**Magnetocrystalline anisotropy with spin-flip and magnetic dipole terms**

**Statement**

Consider a ferromagnetic d metal with one atom per cell. Let Ŝ be the unit vector along the majority spin, and call its axis ζ. To second order in the spin-orbit parameter ξ, the energy per atom is

E(Ŝ) = E₀ − (ξ/4) Ŝ·[⟨L↓⟩ − ⟨L↑⟩] + (ξ²/ΔEex) [(21/8) Ŝ·⟨T⟩ + (1/2)⟨(LζSζ)²⟩]. (A)

With another constant E₀′, the same energy reads

E(Ŝ) = E₀′ − (ξ/4) Ŝ·[⟨L↓⟩ − ⟨L↑⟩] + (7/4)(ξ²/ΔEex) Ŝ·⟨T⟩. (B)

Neither constant depends on the direction of Ŝ. The last term of (B) comes from spin-flip excitations and measures the quadrupole of the spin density.

**Conventions**

Angular momenta are in units of ħ, so ξ is an energy. The spin-orbit operator is ξ l·s on each atom, and s has components with eigenvalues ±1/2. The arrows ↑ and ↓ denote majority and minority spin along ζ. The magnetisation is antiparallel to Ŝ because the electron charge is negative.

Angle brackets with capital letters denote sums over occupied states, per atom:

- ⟨Lσ⟩ is the sum of ⟨l⟩ over occupied states of spin σ, to first order in ξ.
- ⟨T⟩ is the sum of ⟨s − 3r̂(r̂·s)⟩, to zeroth order in ξ, where r̂ is the unit position vector from the nucleus.
- ⟨(LζSζ)²⟩ is the sum of the one-electron values ⟨(lζsζ)²⟩, to zeroth order in ξ.

**Premises**

1. The states are built from five orthonormal real d orbitals per atom. At each wave vector k, the orbital Hamiltonian of each spin is a real symmetric 5×5 matrix that does not depend on Ŝ.
2. At each k, the occupied states are separated from the empty ones by a finite energy, and the occupation is held fixed.
3. The majority d shell is full, and each excitation from it into an empty minority state costs the same energy ΔEex.

Premise 3 is used for the spin-flip part. The spin-conserving part holds for any filling of the two shells. When the majority shell is full, ⟨L↑⟩ = 0, as Problem 2 shows.

**Problem 1. Splitting the perturbation**

Separate ξ l·s into spin-conserving and spin-flip parts, and show that the energy has no term of first order in ξ.

*Solution.* With raising and lowering operators defined about ζ,

l·s = lζsζ + (1/2)(l₊s₋ + l₋s₊).

The first term keeps the spin, and the others reverse it. An unperturbed state has a definite spin, so the flip terms have no expectation value in it.

By premise 1 its orbital part φ can be chosen as a real combination of real d orbitals. The operator l = −i r×∇ turns a real function into an imaginary one, so ⟨φ|l|φ⟩ is imaginary. It is also real, because l is Hermitian. Hence ⟨φ|l|φ⟩ = 0, and the first-order energy vanishes.

The operator is the same on every atom, so it conserves k. The second-order energy is therefore a sum over pairs of occupied states o and empty states e at the same k:

E₂ = −ξ² Σ |⟨e|l·s|o⟩|²/(εₑ − εₒ).

Here and below, sums over states include the average over k. A given pair has either equal or opposite spins, so E₂ = E_cons + E_flip without cross terms.

**Problem 2. Both spin channels and the orbital moment**

Express E_cons through the orbital moments of the two spin channels.

*Solution.* Let σ = +1 for ↑ and σ = −1 for ↓. Between states of equal spin, l·s has the matrix element (σ/2)⟨e|lζ|o⟩. Define

Mσ = Σ |⟨e|lζ|o⟩|²/(εₑ − εₒ),

with the sum taken over pairs of spin σ. Then

E_cons = −(ξ²/4)(M↑ + M↓).

To first order, an occupied state acquires the empty state e with amplitude

a = −(σξ/2)⟨e|lζ|o⟩/(εₑ − εₒ).

Mixing among occupied states cancels in the sum over them. Admixtures of opposite spin do not contribute to ⟨lζ⟩ at first order, because lζ conserves spin. Therefore

Ŝ·⟨Lσ⟩ = Σ 2 Re(⟨o|lζ|e⟩ a) = −σξ Mσ.

Substituting Mσ = −σ Ŝ·⟨Lσ⟩/ξ into the energy gives

E_cons = (ξ/4) Ŝ·[⟨L↑⟩ − ⟨L↓⟩] = −(ξ/4) Ŝ·[⟨L↓⟩ − ⟨L↑⟩].

Since Mσ ≥ 0, the component of the minority moment along Ŝ is positive or zero, and that of the majority moment is negative or zero. Neither channel raises the energy. A full channel has no empty partner states, so its M and its moment vanish.

**Problem 3. Summing the spin flips**

Reduce E_flip to a property of the minority holes.

*Solution.* Since the majority shell is full, flips lead from occupied ↑ to empty ↓. The matrix element is (1/2)⟨e|l₊|o⟩. By premise 3 the denominator is ΔEex for each pair, and at each k the five occupied majority orbitals form a complete set. Summing over them gives

Σₒ (1/4)|⟨e|l₊|o⟩|² = (1/4)⟨e|l₊l₋|e⟩.

For l = 2,

l₊l₋ = 6 − lζ² + lζ,

and ⟨e|lζ|e⟩ = 0 by Problem 1. Let n be the number of minority holes per atom, and let q be the sum of ⟨lζ²⟩ over these holes, per atom. Then

E_flip = −(ξ²/(4ΔEex)) (6n − q).

The direction enters through q alone, since n is fixed. Spin flips favour the axis along which q is smallest.

**Problem 4. The dipole operator in the d shell**

Show that within the d shell 1 − 3cos²θ equals (2/7)(lζ² − 2), where θ is the angle between r̂ and ζ. Then relate Ŝ·⟨T⟩ to q.

*Solution.* The function 1 − 3cos²θ does not depend on the azimuth about ζ, so it is diagonal in the quantum number m of lζ. With u = cos θ, the normalised densities on −1 ≤ u ≤ 1 are

- m = 0: (5/8)(3u² − 1)²
- m = ±1: (15/4)u²(1 − u²)
- m = ±2: (15/16)(1 − u²)²

Integrating 1 − 3u² with these densities gives −4/7, −2/7 and 4/7. The expression (2/7)(m² − 2) gives the same three values, which proves the operator identity.

An unperturbed state has its spin along ±ζ, so the components of s perpendicular to ζ have zero expectation value. Thus

Ŝ·⟨T⟩ = Σ ⟨sζ(1 − 3cos²θ)⟩ = (2/7) Σ ⟨sζ(lζ² − 2)⟩.

This is the spin density weighted with a quadrupole function. The trace of lζ² over the five orbitals is 10, so lζ² − 2 has zero trace and a full shell contributes nothing. The occupied minority states, with sζ = −1/2, give the opposite of what their holes would give. Hence

Ŝ·⟨T⟩ = (q − 2n)/7.

**Problem 5. Assembling the two forms**

Derive (B), then (A).

*Solution.* Insert q = 7 Ŝ·⟨T⟩ + 2n into the result of Problem 3:

E_flip = (ξ²/ΔEex) [(7/4) Ŝ·⟨T⟩ − n].

The term in n has no direction dependence. Adding E_cons proves (B).

For (A), use (lζsζ)² = lζ²/4 for both spins. The full majority shell contributes 10/4, and the occupied minority states contribute (10 − q)/4. Therefore

⟨(LζSζ)²⟩ = (20 − q)/4 = 5 − n/2 − (7/4) Ŝ·⟨T⟩.

It follows that

(21/8) Ŝ·⟨T⟩ + (1/2)⟨(LζSζ)²⟩ = (7/4) Ŝ·⟨T⟩ + 5/2 − n/4.

The bracket of (A) thus differs from the spin-flip bracket of (B) by a quantity independent of direction. This proves (A).

**Problem 6. Tetragonal symmetry**

For a layer with a fourfold axis z normal to its plane, find the angular form of E and the contribution of each type of hole to the spin-flip anisotropy.

*Solution.* Since lζ = Ŝ·l, both |⟨e|lζ|o⟩|² and ⟨lζ²⟩ are quadratic in the components of Ŝ. So is the direction-dependent part of E, and it is unchanged when Ŝ is reversed. Fourfold symmetry makes the coefficients of Sx² and Sy² equal and removes the mixed terms. With θ now the angle between Ŝ and z,

E(θ) = E(x) − K cos²θ, K = E(x) − E(z).

A positive K means an easy axis along the normal, and a negative K means an easy plane.

For one hole in a real d orbital, the values of ⟨l²⟩ along the three axes are

| Orbital | along x | along y | along z |
|---|---|---|---|
| x² − y² | 1 | 1 | 4 |
| xy | 1 | 1 | 4 |
| xz | 1 | 4 | 1 |
| yz | 4 | 1 | 1 |
| 3z² − r² | 3 | 3 | 0 |

Each row sums to 6. The values of Ŝ·⟨T⟩ for Ŝ along x, y and z, written Tx, Ty and Tz, therefore sum to zero. In the tetragonal layer Tx = Ty = −Tz/2, and (B) gives

K_flip = (7/4)(ξ²/ΔEex)(Tx − Tz) = −(21/8)(ξ²/ΔEex) Tz.

In units of ξ²/ΔEex, K_flip per hole is

- −3/4 for x² − y² or xy,
- +3/8 for holes shared equally by xz and yz,
- +3/4 for 3z² − r².

Spin flips thus favour the plane when the holes lie in the planar orbitals, and the normal when they lie in 3z² − r².

**Problem 7. A Ni monolayer on Cu(001)**

Model the monolayer as a square lattice of Ni atoms. The Cu(001) substrate enters through the tetragonal splitting of the d levels. All parameters are assumed:

- ξ = 0.1 eV and ΔEex = 1.0 eV.
- In a fraction n = 0.6 of the k points, the minority x² − y² state is empty. All other d states are full.
- At these points the other minority levels lie below the empty one by Δ₁ = 0.8 eV for xy, Δ₂ = 0.3 eV for xz and yz, and Δ₃ = 0.5 eV for 3z² − r².
- The five majority levels lie together, ΔEex below the empty state.
- The bands are pure in orbital character.

Find the orbital moments, the spin-orbit anisotropy K and the easy direction.

*Solution.* The operator lz connects x² − y² to xy, with squared matrix element 4. The operator lx connects it to yz, with squared matrix element 1. From Problem 2,

Ŝ·⟨L↓⟩ along z = 4nξ/Δ₁ = 0.300,

Ŝ·⟨L↓⟩ along x = nξ/Δ₂ = 0.200,

and ⟨L↑⟩ = 0. The spin-conserving anisotropy is

K_cons = (ξ/4)(4nξ/Δ₁ − nξ/Δ₂) = 2.50 meV per atom.

Taken alone, this part favours the normal, the direction of the larger orbital moment.

For the spin-flip part, Problem 4 gives

Tz = 2n/7 = 0.171, Tx = −n/7 = −0.0857,

so that

K_flip = −(3/4)nξ²/ΔEex = −4.50 meV per atom.

The sum is

K = K_cons + K_flip = −2.00 meV per atom.

The negative sign puts the easy direction of the model in the plane. The quadrupole of the spin density outweighs the orbital-moment term, and the easy direction is no longer that of the larger orbital moment.

Setting K = 0 gives the value of ΔEex at which the two parts balance:

ΔEex* = 3/(4/Δ₁ − 1/Δ₂) = 1.80 eV.

With the other parameters fixed, the easy direction is in the plane for ΔEex below this value and along the normal above it.

The total anisotropy K rises through zero at ΔEex*, because the negative spin-flip part shrinks with growing ΔEex while the spin-conserving part stays constant. The curves show K and its two parts to second order in ξ, with ξ = 0.1 eV, n = 0.6, Δ₁ = 0.8 eV and Δ₂ = 0.3 eV held fixed.

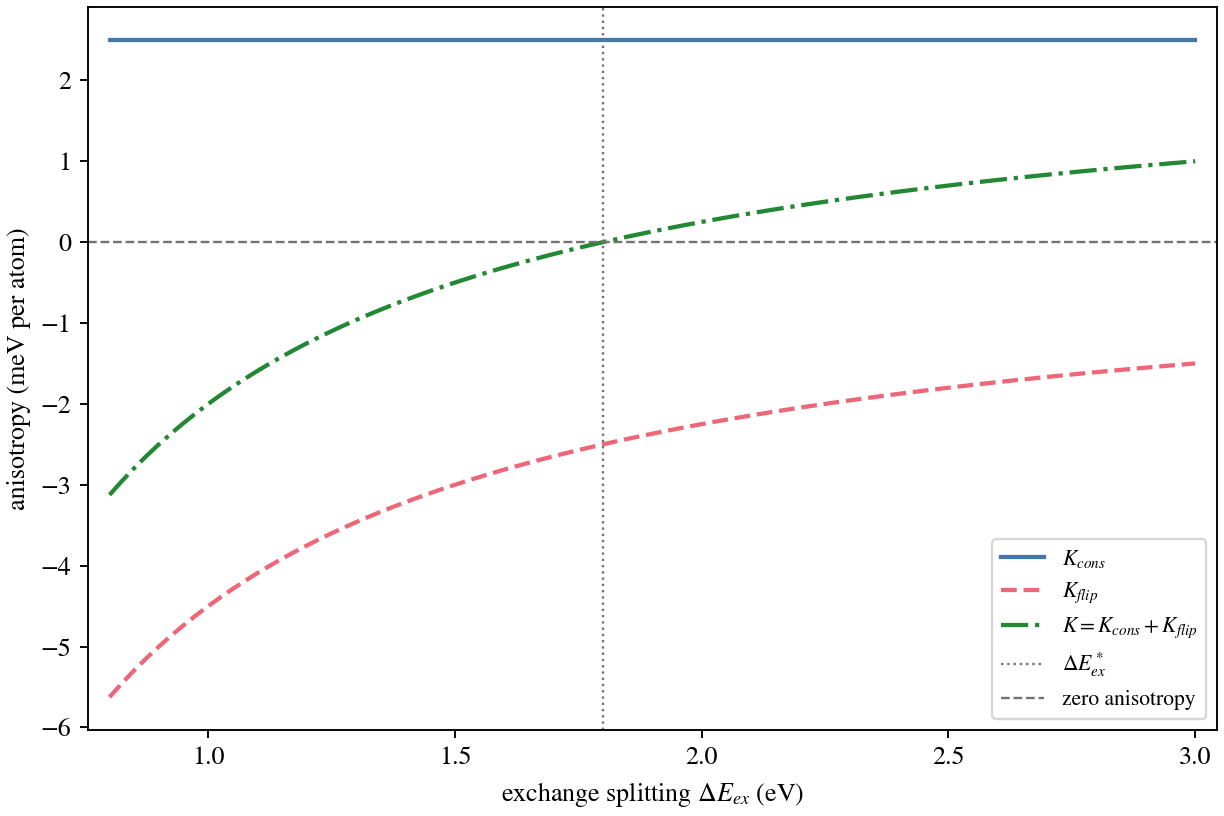

The expansion in ξ can be avoided in this model. At each k point with a hole, the ten spin orbitals form a 10×10 Hamiltonian with nine electrons. Their energy is the trace minus the highest eigenvalue λ. The trace does not depend on direction, and completely filled k points contribute no anisotropy. Hence

K = n[λ(z) − λ(x)].

At the stated ξ, diagonalisation gives K = −1.72 meV per atom. Its difference from the second-order value comes from higher powers of ξ, and the easy direction remains in the plane.